Question: How can a SiGe layer graded down from germanium be more than fully relaxed?

My stack sits on a (001) silicon wafer. First comes a germanium buffer, then SiGe whose germanium fraction is graded down, and at the top a uniform layer of Si0.5Ge0.5. For this surface layer I have a residual in-plane strain of 0.2 %, tensile, at room temperature.

I describe relaxation relative to silicon by the usual ratio of lattice parameters: 0 if the layer has the in-plane lattice parameter of silicon, 1 if it has its own strain-free one. With ε for the residual strain and f for the misfit between strain-free SiGe and silicon, I was given

R = 1 + ε(1 + f)/f

which puts my layer above 1. Where does this come from, why is there a factor (1 + f), and what does it mean to relax by more than the whole misfit? I would like two derivations that do not lean on each other.

Answer

R measures where the in-plane lattice parameter lies on a scale that starts at silicon. The value 1 marks the strain-free layer, and nothing in the definition ends the scale there. A layer that comes down from germanium approaches the mark from the far side. If it stops short, it is tensile and R is above 1.

CONVENTIONS

a_Si = lattice parameter of strain-free silicon
a_L = lattice parameter of strain-free SiGe with the composition of the surface layer
a_∥ = actual in-plane lattice parameter of the surface layer, equal in both in-plane directions

All three belong to the temperature of the measurement. From them:

ε = (a_∥ − a_L)/a_L, positive for tension
f = (a_L − a_Si)/a_Si, positive for SiGe larger than silicon
R = (a_∥ − a_Si)/(a_L − a_Si)

Note the two reference lengths. The strain is referred to the layer's own lattice parameter, the misfit to that of silicon.

FIRST DERIVATION: LATTICE PARAMETERS

Solve the definition of strain for the actual lattice parameter:

a_∥ = a_L(1 + ε)

Put this into the numerator of R and separate the part without strain:

a_∥ − a_Si = (a_L − a_Si) + ε a_L

Divide by a_L − a_Si:

R = 1 + ε a_L/(a_L − a_Si)

The definition of misfit gives a_L = a_Si(1 + f) and a_L − a_Si = a_Si f. Their quotient is (1 + f)/f, so

R = 1 + ε(1 + f)/f

For f > 0 the factor (1 + f)/f is positive, and R − 1 has the sign of ε. Tension gives R > 1, compression gives R < 1. Setting R = 0 gives ε = −f/(1 + f), which is the strain (a_Si − a_L)/a_L of a layer matched to silicon.

In this derivation (1 + f) converts between the two reference lengths. If it is dropped, the result is 1 + ε/f, which is too small by ε.

SECOND DERIVATION: COUNTING DISLOCATIONS

This route starts from lattice planes that end or begin somewhere between the wafer and the surface, and it treats the strain as a function of their number.

Step 1. What one dislocation does.

Look along the in-plane direction [11̄0] and count the (22̄0) planes, which stand upright on the wafer. Their spacing in a cubic crystal of lattice parameter a is a/√8.

Take a misfit dislocation with its line along [110] and Burgers vector (a/2)[101]. The component of this vector along [11̄0] is (a/2)/√2 = a/√8, one plane spacing. Such a dislocation therefore ends one upright plane. One with the opposite in-plane component begins a new plane.

Step 2. Strain as a function of the count.

Choose a strip of the wafer wide enough that counts can be treated as continuous averages. Let M planes of the surface layer lie above N planes of silicon, and let

n = N − M

This is the net number of dislocations in the strip: those that end a plane on the way up, minus those that begin one.

Without strain, the M layer planes would take up the width M a_L/√8. They are held to the width of the silicon below, which is (M + n) a_Si/√8. The strain is the ratio of these widths minus 1:

ε(n) = (M + n)a_Si/(M a_L) − 1 = (1 + n/M)/(1 + f) − 1

Step 3. Read off the three quantities needed.

With no net dislocations, n = 0, the strain is −f/(1 + f).

Each further net dislocation, at fixed M, raises the strain by 1/[M(1 + f)].

The strain vanishes at n₀ = M f.

To go on from zero strain to the strain ε, the strip needs ε divided by the strain per dislocation, which is M(1 + f)ε more. Hence

n = M f + M(1 + f)ε

n/n₀ = 1 + ε(1 + f)/f

Step 4. Show that n/n₀ is R.

The widths agree, so M a_∥ = (M + n)a_Si, and therefore (a_∥ − a_Si)/a_Si = n/M. For the strain-free layer the same relation reads (a_L − a_Si)/a_Si = n₀/M. The quotient of the two is R by its definition. So

R = n/n₀ = 1 + ε(1 + f)/f

Here "more than fully relaxed" has a plain meaning: between wafer and surface there are more net dislocations than a strain-free surface layer with the same number of planes would need.

WHERE THE SURPLUS SITS IN YOUR STACK

Let the germanium buffer have its strain-free lattice parameter a_Ge in the plane. Since a_Ge is larger than a_Si, fewer germanium planes than silicon planes fit across the strip, and planes end at the lower interface. In the reverse grade the lattice parameter falls again, and planes begin. The net count n is the first number minus the second.

Across the same strip, a strain-free surface layer would have M(1 + ε) planes, because the strip is M a_L(1 + ε)/√8 wide. The actual layer has M. The reverse grade has thus begun Mε planes too few.

This also shows the factor (1 + f) from another side. The missing Mε planes have the spacing of strain-free SiGe. The width they would fill holds Mε(1 + f) silicon planes, and that is the surplus n − n₀.

NUMBERS FOR A MODEL OF THE STACK

I take assumed lattice parameters of 5.43 Å for silicon and 5.66 Å for germanium, and I assume that the lattice parameter of SiGe varies linearly with the germanium fraction x. The results below are those of this model.

At x = 1/2:

a_L = 5.545 Å
f = 2.12 %
a_∥ = 5.556 Å at your strain of 0.2 %
R = 1.096

Without the factor (1 + f) the result would be 1.094.

For a strip with M = 10000 planes in the surface layer, the count runs as follows:

planes that end between silicon and germanium: 415.8
planes that begin in the reverse grade: 183.6
net number n: 232.2
net number n₀ for a strain-free layer with the same M: 211.8
planes the reverse grade still lacks, Mε: 20.0

The quotient n/n₀ is 1.096, the value of R found from the lattice parameters.

Step 3 of the second derivation reads its three quantities off the strain ε(n), plotted here for M = 10000 planes and the model misfit of 2.12 %. The line starts in compression at n = 0, crosses zero at n₀ and continues into tension, where your layer lies at 0.2 %.

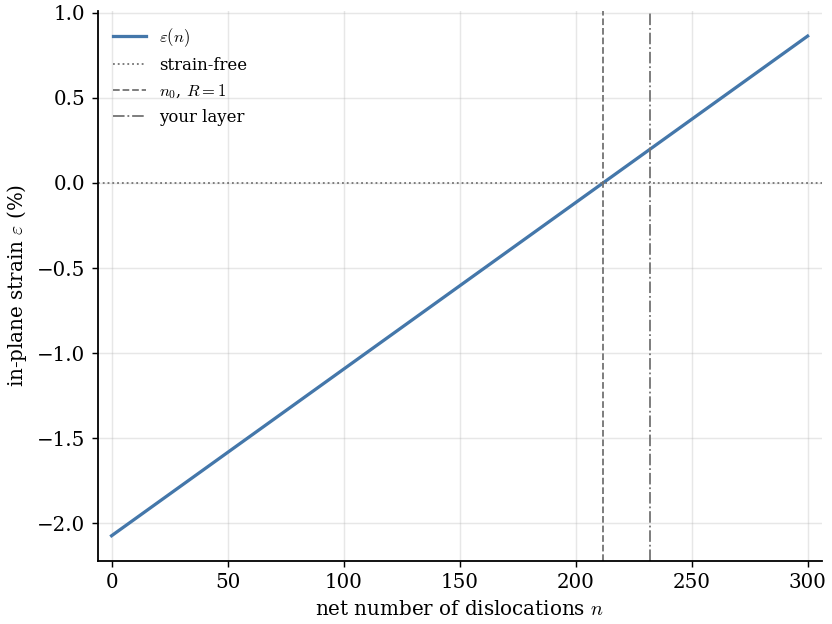

WHAT R ABOVE 1 SAYS ABOUT STORED ENERGY

Solve the result for the strain:

ε = (R − 1) f/(1 + f)

In linear elasticity, the energy density of a layer with equal in-plane strains and a free surface is Yε², with a positive modulus Y. It is therefore proportional to (R − 1)² and has its minimum at R = 1. A layer as far above 1 as another of the same composition is below it stores the same elastic energy density. Going past 1 puts strain energy back in, with the opposite sign of stress.

THE SAME LAYER SEEN FROM GERMANIUM

You can also ask how far the surface layer has relaxed on its way down from germanium. Define

r = (a_Ge − a_∥)/(a_Ge − a_L)

which is 0 for a layer matched to strain-free germanium and 1 for a strain-free layer. With the linear lattice parameter, a_L − a_Si = x(a_Ge − a_Si) and a_Ge − a_L = (1 − x)(a_Ge − a_Si). The definition of r gives a_∥ − a_L = (1 − r)(a_Ge − a_L). Dividing by a_L − a_Si yields

R = 1 + (1 − r)(1 − x)/x

As r goes from 0 to 1, R falls from 1/x to 1. At x = 1/2 the relation is R = 2 − r, so a layer matched to germanium would have R = 2. Your layer has r = 0.904 in the model. Seen from germanium it is incompletely relaxed. Seen from silicon it is over-relaxed. Both statements describe the same a_∥.

COOLING CAN ADD TO R

Suppose that no net dislocations enter or leave while the wafer cools from growth, and that the silicon stays strain-free. Then N/M is fixed. Step 2 gives N/M = (1 + ε)(1 + f) at any temperature, so with the subscript g for growth

(1 + ε)(1 + f) = (1 + ε_g)(1 + f_g)

Let Δα be the mean of α_L − α_Si over the cooling interval ΔT, with α = d(ln a)/dT for each strain-free solid. Integration gives (1 + f_g)/(1 + f) = exp(Δα ΔT), and hence

1 + ε = (1 + ε_g) exp(Δα ΔT)

For Δα > 0 a layer that was strain-free at growth is tensile after cooling. Since n/M = f R, the product f R does not change. R rises because f falls.

With an assumed Δα of 2 × 10⁻⁶ K⁻¹ and an assumed cooling by 600 K, a layer free of strain at growth would end with 0.120 % tension. Your 0.2 % would then correspond to ε_g = 0.0798 % and to R = 1.036 at growth. In this model the layer is over-relaxed before cooling starts, and cooling raises R further.

CHECK THE COMPOSITION BEFORE YOU TRUST R

The in-plane lattice parameter alone does not tell over-relaxation from an error in x. With the linear lattice parameter,

a_∥ = a_Si + R x(a_Ge − a_Si)

A strain-free layer with germanium fraction Rx has the same a_∥. In your case that fraction is 0.548. To call the layer over-relaxed, you need x or ε from a measurement that does not presuppose the other.

WHAT EACH DERIVATION ASSUMES

The first derivation needs the three definitions, a nonzero f, and one value of a_∥ for the layer. If the two in-plane directions differ, it holds for each direction with its own a_∥ and ε. It uses no elastic constants and no small-strain expansion. It does not ask how the layer reached its lattice parameter, and it does not require the wafer below to be strain-free, because a_Si enters as a reference value.

The second derivation needs more:

1. Upright planes continue from wafer to surface unless a dislocation ends or begins them. The strip contains no cracks or other gaps that would change the width without changing the count.

2. Dislocations are counted with their sign, each weighted by its in-plane component in units of the plane spacing. The total number without signs does not give R.

3. The counts n and n₀ are compared for the same number M of layer planes. If they are compared for the same width of wafer, the strain-free layer has M(1 + ε) planes, and the quotient becomes R/(1 + ε).

4. The silicon at the bottom of the count is strain-free. If it has an in-plane strain η, the widths agree when M a_∥ = N a_Si(1 + η), and the quotient of n to M f becomes (f R − η)/[f(1 + η)] in place of R.

Under these premises the two routes give the same R. The first finds it from lengths, the second from the net number of planes lost between wafer and surface.